# Two masses at right angles

In a narrow-gap semiconductor, adding electrons makes the electrons heavier. A two-level Kane model gives the rule for how much.

Let $E_g$ be the energy of the $\Gamma_6$ level minus that of $\Gamma_8$, negative when the bands are inverted. Let $E_P$ be the Kane energy, which sets the coupling between the levels, and $c=\hbar^2/2m_0$, with $m_0$ the free-electron mass. With energy $E$ measured from $\Gamma_8$, and with remote bands and the free-electron term left out, the conduction band obeys

$$E(E-E_g)=\tfrac23E_P\,c\,k^2 .$$

## The derivation

The mass that governs cyclotron motion is $m=\hbar^2k/(dE/dk)$. Differentiating the dispersion gives $(2E-E_g)\,dE/dk=\tfrac43E_P\,c\,k$, hence

$$\frac{m}{m_0}=\frac{3}{2E_P}(2E-E_g).$$

Now square it, using $(2E-E_g)^2=E_g^2+4E(E-E_g)$, and insert the dispersion once more:

$$\left(\frac{m}{m_0}\right)^2=\underbrace{\left(\frac{3|E_g|}{2E_P}\right)^2}_{\text{edge mass}^2}+\underbrace{\frac{6c}{E_P}k^2}_{\text{gapless mass}^2}.$$

The two contributions add like the legs of a right triangle. One belongs to the empty band and depends on the gap; the other is the mass that the same electron density would have at zero gap. For a degenerate electron gas at zero temperature, $k$ is the Fermi wave vector $k_F=(3\pi^2n)^{1/3}$, so the gapless leg grows as $n^{1/3}$.

The legs are equal at a density $n_\times$, where the mass is $\sqrt2$ times its edge value. Since $k_F$ must then be proportional to $|E_g|$, at fixed $E_P$

$$n_\times\propto|E_g|^3 .$$

## The test

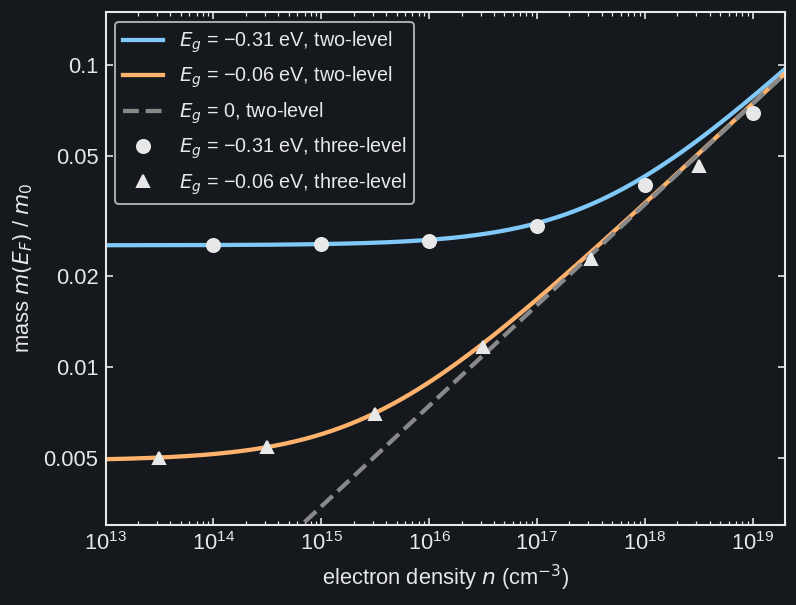

The solid and dashed lines are the law itself, drawn for $E_P=18.4$ eV. The white markers come from a fuller calculation that adds the split-off band, 1.03 eV below $\Gamma_8$, and so they can disagree.

Extend the flat left end of the orange curve to the right, at a mass of about 0.005, until it meets the dashed line. This happens near $3\times10^{15}$ cm⁻³. The triangle there should stand at $\sqrt2\times0.005\approx0.007$; check it against the axis.

The cube law then fixes the crossing for the larger gap:

$$n_\times\approx3\times10^{15}\left(\frac{0.31}{0.06}\right)^3\approx4\times10^{17}\ \text{cm}^{-3}.$$

Extend the blue plateau in the same way and see where it strikes the dashed line. A gap about five times larger has delayed the crossover by two decades in density.

The right edge holds a stricter test. A hypotenuse can't be shorter than one of its legs, so the law forbids any mass below the dashed line, whatever the gap. Look at the last circle. No adjustment of $E_g$ alone could bring the two-level law to that point.

The split-off band accounts for the breach. With it, the factor $\tfrac23$ in the dispersion becomes

$$\frac{E+\tfrac23\Delta}{E+\Delta},\qquad \Delta=1.03\ \text{eV},$$

which rises as the band fills. At the last circle the Fermi level is 0.35 eV above the band edge, and the factor has reached 0.75. The stronger effective coupling makes the band steeper and the electron lighter.

## A new case

Suppose a sample with the same $E_P$ has a mass of $0.020\,m_0$ at $n=10^{17}$ cm⁻³. What is its gap?

Read the dashed line at that density: this is one leg, and 0.020 is the hypotenuse. You should find a 3-4-5 triangle, whose missing leg is an edge mass of 0.012. Therefore

$$|E_g|=\tfrac23E_P\times0.012\approx0.15\ \text{eV}.$$

One mass and one density have given the size of the gap. Its sign remains open, because the law contains only $E_g^2$: a normal and an inverted band order would give the same triangle.

Cost: a run of the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
